\section*{Capacitance of an off-centre electrode in a capacitor hole}

A cylindrical pillar stands in a cylindrical hole, and a dielectric fills the space between them. The pillar is one electrode of a memory-cell capacitor and the wall of the hole is the other. We derive the capacitance when the two axes do not coincide, its form for a thin gap, and the field at the thinnest spot. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Premises and conventions}

The pillar has radius $a$ and the hole has radius $b>a$. Their axes are parallel and a distance $e$ apart. The letter $e$ denotes this displacement throughout, and the exponential function is written $\exp$. The gap of the centred arrangement is $t=b-a$. We use SI units and four premises.

\begin{enumerate}
\item Both electrodes are ideal conductors. The pillar is at the potential $V>0$ and the wall is at zero.
\item The dielectric fills the whole space between them. It is linear, isotropic and homogeneous, has the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and holds no free charge.
\item The structure is unbounded along the axes and has the same cross-section everywhere, so the potential $\phi$ depends on the two transverse coordinates. The symbol $C$ denotes the capacitance of a segment of length $L$.
\item The fields are static and the electrodes do not touch: $0\le e<t$.
\end{enumerate}

If $\lambda$ is the free charge per unit length on the pillar, the capacitance is defined by $C/L=\lambda/V$. With $\mathbf E=-\nabla\phi$ and constant $\varepsilon$, Gauss's law in the dielectric gives the problem to be solved:
\begin{equation}\label{eq:bvp}
\nabla^2\phi=0,\qquad \phi=V\ \text{on the pillar},\qquad \phi=0\ \text{on the wall}.
\end{equation}
The cross-section of the dielectric is bounded and $\phi$ is prescribed on its whole boundary, so the uniqueness theorem for the Dirichlet problem applies. Any function that meets all three conditions is the potential, however it was found.

\subsection*{Step 1. The gap and the centred capacitor}

Measure the angle $\theta$ at the pillar axis, starting from the direction of the displacement. The axis of the hole then lies at distance $e$ in the direction $\theta=\pi$. By the law of cosines, a point of the wall at distance $\rho$ from the pillar axis satisfies $\rho^2+2\rho e\cos\theta+e^2=b^2$. The positive root gives the gap $h=\rho-a$ along a radius of the pillar:
\begin{equation}\label{eq:gap}
h(\theta)=\sqrt{b^2-e^2\sin^2\theta}-e\cos\theta-a .
\end{equation}
The triangle inequality confines $\rho$ between $b-e$ and $b+e$. The thinnest spot is therefore $h(0)=t-e$, and the thickest is $h(\pi)=t+e$.

For $e=0$ the field is radial by symmetry. Gauss's law on a coaxial cylinder of radius $r$ gives $E=\lambda/(2\pi\varepsilon r)$, and integration from $a$ to $b$ gives $V=\lambda\ln(b/a)/(2\pi\varepsilon)$. The centred capacitance $C_0$ and the largest field $E_0$, found at $r=a$, are
\begin{equation}\label{eq:centred}
\frac{C_0}{L}=\frac{2\pi\varepsilon}{\ln(b/a)},\qquad E_0=\frac{V}{a\ln(b/a)} .
\end{equation}

\begin{quote}
\textbf{Predict.} A displacement narrows the gap on one side and widens it on the other. Can the capacitance change in proportion to $e$ when $e$ is small?
\end{quote}

Reversing the displacement gives the same capacitor turned through half a revolution. The capacitance is thus an even function of the signed displacement, and a power series for it has no linear term. Symmetry leaves the sign of the quadratic term open; note your guess for Step 5.

\subsection*{Step 2. A potential whose level curves are circles}

By Step 1, a single line charge has a potential proportional to the logarithm of the distance from it. Its equipotentials are concentric circles, so it cannot fit two electrodes with different centres.

\begin{quote}
\textbf{Predict.} Add a parallel line of opposite charge. What shape do the equipotentials take, and do they share a centre?
\end{quote}

Consider an auxiliary problem in which the dielectric fills all space, with a line charge $+\lambda$ at $(x,y)=(s,0)$ and a line charge $-\lambda$ at $(-s,0)$. The length $s>0$ is still free. The distances from a field point to the two lines obey
\begin{equation}\label{eq:dist}
r_+^2=(x-s)^2+y^2,\qquad r_-^2=(x+s)^2+y^2 .
\end{equation}
Adding the two logarithmic potentials gives
\begin{equation}\label{eq:pair}
\phi=\frac{\lambda}{2\pi\varepsilon}\,u+\text{constant},\qquad u=\ln\frac{r_-}{r_+} .
\end{equation}
Each logarithm satisfies Laplace's equation away from its own line, so $u$ satisfies it away from both. In the half-plane $x>0$ we have $r_->r_+$ and hence $u>0$.

On a level curve with $u>0$, $r_-^2=\exp(2u)\,r_+^2$. Insert \eqref{eq:dist} and collect terms:
\begin{equation}
[\exp(2u)-1]\,(x^2+y^2+s^2)=2sx\,[\exp(2u)+1] .
\end{equation}
Divide by the first bracket, recognise the ratio of the brackets as $\coth u$, and complete the square in $x$. Since $\coth^2u-1=1/\sinh^2u$, the result is
\begin{equation}
(x-s\coth u)^2+y^2=\frac{s^2}{\sinh^2u} .
\end{equation}
Each level curve with $u>0$ is a circle. Its radius $R$ and the position $x_c$ of its centre obey
\begin{equation}\label{eq:circle}
\sinh u=\frac{s}{R},\qquad \cosh u=\frac{x_c}{R},\qquad x_c^2=R^2+s^2 .
\end{equation}
Circles of different radii have different centres, as the displaced pillar requires.

A circle with $u>0$ crosses the $x$ axis at
\begin{equation}\label{eq:cross}
x_c-R=s\tanh\frac u2,\qquad x_c+R=s\coth\frac u2 .
\end{equation}
The first crossing lies between $0$ and $s$, and the second lies beyond $s$. Each such circle therefore encloses the positive line and excludes the negative one. As $u$ increases, both crossings move towards $s$, so the circles are nested, with the larger $u$ inside.

\subsection*{Step 3. Fitting two circles to the electrodes}

Take $e>0$. We want one circle of radius $a$, centred at $x_a$, and one of radius $b$, centred at $x_b$. By \eqref{eq:circle} the larger circle has its centre farther to the right, so we require $x_b-x_a=e$. In these coordinates the pillar is displaced towards negative $x$ from the axis of the hole.

\begin{quote}
\textbf{Predict.} There are three unknowns, $x_a$, $x_b$ and $s$. Which combination of the conditions removes $s$? For which displacements do you expect a real, positive $s$?
\end{quote}

Both circles belong to the same pair of lines, so $x_a^2=a^2+s^2$ and $x_b^2=b^2+s^2$. Subtraction removes $s$ and leaves $(x_b-x_a)(x_b+x_a)=b^2-a^2$. Hence $x_a+x_b=(b^2-a^2)/e$, and combining this sum with the difference $e$ gives
\begin{equation}\label{eq:centres}
x_a=\frac{b^2-a^2-e^2}{2e},\qquad x_b=\frac{b^2-a^2+e^2}{2e} .
\end{equation}
To find $s^2=(x_a-a)(x_a+a)$, write out the two factors:
\begin{equation}\label{eq:factors}
x_a-a=\frac{b^2-(a+e)^2}{2e},\qquad x_a+a=\frac{b^2-(a-e)^2}{2e} .
\end{equation}
Each numerator is a difference of squares. Factorising both and regrouping the four factors gives
\begin{equation}\label{eq:s}
s^2=\frac{(t^2-e^2)\,[(a+b)^2-e^2]}{4e^2} .
\end{equation}
For $0<e<t$ both expressions in \eqref{eq:factors} are positive, so $x_a>a$ and $s^2>0$. The construction thus succeeds for every nonzero displacement short of contact.

Let $u_a$ and $u_b$ be the values of $u$ on the pillar and on the wall, and put $\Delta=u_a-u_b$. The nesting of the circles makes $\Delta$ positive, and the dielectric occupies the region $u_b<u<u_a$. Now form
\begin{equation}\label{eq:phi}
\phi=V\,\frac{u-u_b}{\Delta} .
\end{equation}
The positive line lies inside the pillar and the negative line lies outside the hole, so this function obeys Laplace's equation throughout the dielectric. It equals $V$ on the pillar and zero on the wall. It meets all the conditions \eqref{eq:bvp}, and by uniqueness it is the potential.

\subsection*{Step 4. From the potential to the capacitance}

\begin{quote}
\textbf{Predict.} The charge on the pillar is spread unevenly round its surface. Do you need its distribution to find the total?
\end{quote}

Gauss's law supplies the total directly. The free charge per unit length is $\varepsilon$ times the outward flux of $\mathbf E$, per unit length, through the pillar surface. On that surface the field equals the field of the two auxiliary lines, and the surface encloses the positive line but not the negative one. The pillar therefore carries the same $\lambda$ that appears in \eqref{eq:pair}. Comparing the coefficients of $u$ in \eqref{eq:pair} and \eqref{eq:phi} gives $\lambda/(2\pi\varepsilon)=V/\Delta$, or
\begin{equation}\label{eq:cdelta}
\frac{C}{L}=\frac{2\pi\varepsilon}{\Delta} .
\end{equation}

\begin{quote}
\textbf{Predict.} Equation \eqref{eq:circle} gives the hyperbolic sine and cosine of both $u_a$ and $u_b$. Which function of their difference can be written down at once?
\end{quote}

The subtraction formula for the hyperbolic cosine uses these four quantities:
\begin{equation}
\cosh\Delta=\cosh u_a\cosh u_b-\sinh u_a\sinh u_b=\frac{x_ax_b-s^2}{ab} .
\end{equation}
The numerator follows from squaring the distance between the centres:
\begin{equation}
e^2=x_a^2+x_b^2-2x_ax_b=a^2+b^2-2\,(x_ax_b-s^2) .
\end{equation}
The auxiliary lengths drop out, leaving
\begin{equation}\label{eq:cosh}
\cosh\Delta=\frac{a^2+b^2-e^2}{2ab}=1+\frac{t^2-e^2}{2ab} .
\end{equation}
Since $\Delta>0$, we take the positive branch of the inverse function and insert it in \eqref{eq:cdelta}:
\begin{equation}\label{eq:main}
\boxed{\;\frac{C}{L}=\frac{2\pi\varepsilon}{\operatorname{arccosh}\!\left(\dfrac{a^2+b^2-e^2}{2ab}\right)}\;}
\end{equation}
The construction assumed $e>0$. At $e=0$ the argument becomes $\tfrac12(b/a+a/b)$, which is the hyperbolic cosine of $\ln(b/a)$, and \eqref{eq:main} reduces to \eqref{eq:centred}. The result therefore holds under the four premises for the whole range $0\le e<t$ and for any ratio $b/a>1$.

\subsection*{Step 5. The direction of the change}

\begin{quote}
\textbf{Predict.} Use \eqref{eq:cosh} to check your guess from Step 1. Is the centred position a maximum or a minimum of the capacitance?
\end{quote}

Differentiate \eqref{eq:cosh} at fixed radii:
\begin{equation}
\frac{d\Delta}{de}=-\frac{e}{ab\sinh\Delta} .
\end{equation}
This is negative for $0<e<t$. Because $C$ is inversely proportional to $\Delta$, the capacitance increases strictly with the displacement, and the centred position is its minimum. As $e$ approaches $t$, $\cosh\Delta$ tends to $1$, so $\Delta$ tends to zero and $C$ grows without bound.

For small $e$, evaluate the denominator at the centred value $\Delta=\ln(b/a)$, where $\sinh\Delta=(b^2-a^2)/(2ab)$. Integration then gives $\Delta=\ln(b/a)-e^2/(b^2-a^2)+O(e^4)$, and taking the reciprocal gives
\begin{equation}\label{eq:small}
\frac{C}{C_0}=1+\frac{e^2}{(b^2-a^2)\ln(b/a)}+O(e^4) .
\end{equation}
The linear term is absent, as symmetry demanded, and the quadratic term is positive.

\subsection*{Step 6. The thin gap}

\begin{quote}
\textbf{Predict.} When $t\ll a$, the right side of \eqref{eq:cosh} is close to $1$. How does $\Delta$ then depend on $t^2-e^2$, and which single ratio of lengths controls $C/C_0$?
\end{quote}

The identity $\cosh\Delta=1+2\sinh^2(\Delta/2)$ turns \eqref{eq:cosh} into
\begin{equation}
\Delta=2\operatorname{arcsinh}\sqrt w,\qquad w=\frac{t^2-e^2}{4ab} .
\end{equation}
To separate the leading square root from its correction, define
\begin{equation}\label{eq:g}
g(w)=\frac{\operatorname{arcsinh}\sqrt w}{\sqrt w}=\int_0^1\frac{dv}{\sqrt{1+wv^2}} .
\end{equation}
The integral shows that $g$ is positive, decreases with $w$, and tends to $1$ as $w$ tends to zero. With $\Delta=2\sqrt w\,g(w)$, equation \eqref{eq:cdelta} becomes
\begin{equation}\label{eq:cg}
\frac CL=\frac{2\pi\varepsilon\sqrt{ab}}{\sqrt{t^2-e^2}\;g(w)} .
\end{equation}
Divide this by its value at $e=0$, where $w$ equals $w_0=t^2/(4ab)$:
\begin{equation}\label{eq:ratio}
\frac{C}{C_0}=K\,\frac{g(w_0)}{g(w)},\qquad K=\frac{1}{\sqrt{1-e^2/t^2}} .
\end{equation}
No approximation has been made so far. If $t/a$ tends to zero at fixed $e/t$, both $w$ and $w_0$ tend to zero, and both values of $g$ tend to $1$. For a thin gap, therefore,
\begin{equation}\label{eq:thin}
\boxed{\;C\simeq\frac{C_0}{\sqrt{1-e^2/t^2}}\;}
\end{equation}

\begin{quote}
\textbf{Predict.} For a gap of finite thickness, does \eqref{eq:thin} give too much capacitance or too little?
\end{quote}

For $e>0$ we have $w<w_0$, so $g(w_0)<g(w)$ and \eqref{eq:thin} gives too much. To bound the excess, differentiate \eqref{eq:g} under the integral sign and use $1+wv^2\ge1$:
\begin{equation}
-g'(w)=\frac12\int_0^1\frac{v^2\,dv}{(1+wv^2)^{3/2}}\le\frac12\int_0^1\frac{v^2\,dv}{\sqrt{1+wv^2}}\le\frac{g(w)}{6} .
\end{equation}
The last step is Chebyshev's integral inequality: on the unit interval, the integral of an increasing function times a decreasing one is at most the product of their integrals. Here the increasing function is $v^2$, whose integral is $1/3$.

Thus the slope of $\ln g$ is at least $-1/6$. Integrating over the interval from $w$ to $w_0$, of length $e^2/(4ab)$, gives $g(w_0)/g(w)\ge\exp[-e^2/(24ab)]$. Since $\exp(-z)\ge1-z$, we obtain
\begin{equation}\label{eq:bound}
0\le1-\frac{C}{KC_0}\le\frac{e^2}{24ab} .
\end{equation}
With $C_0$ taken from \eqref{eq:centred}, the capacitance falls short of the thin-gap estimate by a fraction of at most $e^2/(24ab)$, whatever the thickness of the gap.

\subsection*{Step 7. Why the narrow side wins}

\begin{quote}
\textbf{Predict.} Treat a thin gap as many parallel-plate strips connected in parallel. One strip becomes thinner by $\delta$ and the opposite strip becomes thicker by $\delta$. Do their changes cancel?
\end{quote}

Each strip contributes in inverse proportion to its thickness, and for $0<\delta<t$
\begin{equation}
\frac1{t-\delta}+\frac1{t+\delta}=\frac{2t}{t^2-\delta^2}>\frac2t .
\end{equation}
The thinner strip gains more than the thicker one loses.

To sum all the strips, note that the square root in \eqref{eq:gap} differs from $b$ by at most $e^2/b$. Relative to $t$ this difference vanishes in the thin-gap limit, leaving $h=t-e\cos\theta$. A strip of width $a\,d\theta$ contributes $\varepsilon a\,d\theta/h$ per unit length. Doubling the integral over half the circumference and substituting $q=\tan(\theta/2)$ gives
\begin{equation}
2\varepsilon a\int_0^{\pi}\frac{d\theta}{t-e\cos\theta}
=4\varepsilon a\int_0^\infty\frac{dq}{(t-e)+(t+e)q^2}
=\frac{2\pi\varepsilon a}{\sqrt{t^2-e^2}} .
\end{equation}
This agrees with \eqref{eq:cg} in the same limit, where $\sqrt{ab}/a$ and $g$ both tend to $1$. The factor $K$ is therefore the average of $t/h$ round a thin gap.

\subsection*{Step 8. The field at the thinnest spot}

\begin{quote}
\textbf{Predict.} The capacitance changes at second order in $e$, but the thinnest gap changes at first order. Which order does the largest field follow, and on which electrode does it lie?
\end{quote}

Let $\mathbf r_+$ and $\mathbf r_-$ be the vectors from the two lines to the field point. Their difference has length $2s$. From \eqref{eq:pair},
\begin{equation}
\nabla u=\frac{\mathbf r_-}{r_-^2}-\frac{\mathbf r_+}{r_+^2},\qquad
|\nabla u|^2=\frac{|\mathbf r_--\mathbf r_+|^2}{r_+^2r_-^2}=\frac{4s^2}{r_+^2r_-^2} .
\end{equation}
Equation \eqref{eq:dist} gives $r_-^2-r_+^2=4sx$, and the definition of $u$ gives $r_-^2-r_+^2=2r_+r_-\sinh u$. Hence $r_+r_-=2sx/\sinh u$, and the field strength belonging to \eqref{eq:phi} is
\begin{equation}\label{eq:field}
E=\frac V\Delta\,\frac{\sinh u}{x} .
\end{equation}
On each equipotential circle the field is largest at the smallest $x$, which is $s\tanh(u/2)$ by \eqref{eq:cross}. Its value there is $V(1+\cosh u)/(s\Delta)$, and this increases with $u$. The largest field in the dielectric therefore lies on the pillar, at the point $x=x_a-a$ that faces the thinnest gap.

At that point $\sinh u_a=s/a$. Inserting $s^2=(x_a-a)(x_a+a)$ and \eqref{eq:factors} in \eqref{eq:field} gives
\begin{equation}\label{eq:emax}
E_{\max}=\frac{VM}{a\Delta},\qquad M=\sqrt{\frac{b^2-(a-e)^2}{b^2-(a+e)^2}} .
\end{equation}
Division by $E_0$ from \eqref{eq:centred}, at the same voltage, yields
\begin{equation}\label{eq:eratio}
\frac{E_{\max}}{E_0}=M\,\frac{C}{C_0},\qquad M=1+\frac{2ae}{b^2-a^2}+O(e^2) .
\end{equation}
The largest field thus rises at first order in $e$. The numerator under the root in \eqref{eq:emax} exceeds the denominator by $4ae$, so $M>1$ for $0<e<t$. Every such displacement raises the largest field by a greater factor than it raises the capacitance.

\subsection*{Step 9. Numerical illustration}

Take a pillar of radius $a=10$ nm in a hole of radius $b=16$ nm, displaced by $e=2$ nm, so that $t=6.0$ nm. For this model capacitor we assume a relative permittivity $\varepsilon_r=40$, a segment length $L=1000$ nm and a voltage $V=1$ V. The absolute capacitances and fields below are the model's; their ratios depend on the geometry alone.

\begin{quote}
\textbf{Predict.} The thinnest spot loses one third of its thickness. Estimate the gain in capacitance from \eqref{eq:thin}, and bound the error of your estimate with \eqref{eq:bound}.
\end{quote}

Equations \eqref{eq:centres} and \eqref{eq:s} give $x_a=38$ nm, $x_b=40$ nm and $s=36.7$ nm. Equation \eqref{eq:cosh} gives $\cosh\Delta=1.10$ and $\Delta=0.4436$, against $\ln(b/a)=0.4700$ for the centred pillar. Equation \eqref{eq:emax} gives $M=1.309$. With these values, \eqref{eq:centred}, \eqref{eq:main} and \eqref{eq:emax} yield the following results.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Centred & Displaced & Ratio\\
\hline
Thinnest gap (nm) & 6.00 & 4.00 & 0.667\\
Capacitance (fF) & 4.73 & 5.02 & 1.060\\
Largest field (V/nm) & 0.213 & 0.295 & 1.387\\
\hline
\end{tabular}
\end{center}

The thin-gap factor is $K=1.0607$, while the full formula gives $C/C_0=1.0596$. The relative shortfall is 0.100\,\%, within the bound of 0.104\,\% set by \eqref{eq:bound}, although $t/a$ is as large as 0.60. The displacement adds 6.0\,\% to the capacitance, thins the weakest spot to 4.0 nm, and raises the largest field by 39\,\%.

The displacement $e$ is varied in the plot, which shows $E_{\max}/E_0$, $C/C_0$ and the thin-gap factor $K$ at fixed $a=10$ nm and $b=16$ nm, with the tabulated case $e=2$ nm marked. The largest field rises linearly from the centred position, whereas the capacitance starts with zero slope and its ratio stays below that of the field; both steepen as $e$ moves towards contact at $t=6.0$ nm. The curve of $K$ lies so little above $C/C_0$ that the two can hardly be told apart, although this gap is not thin.

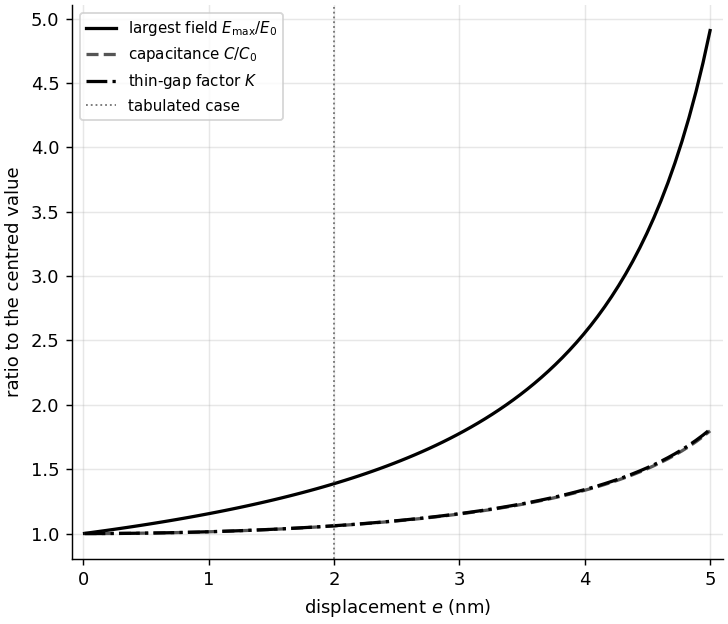

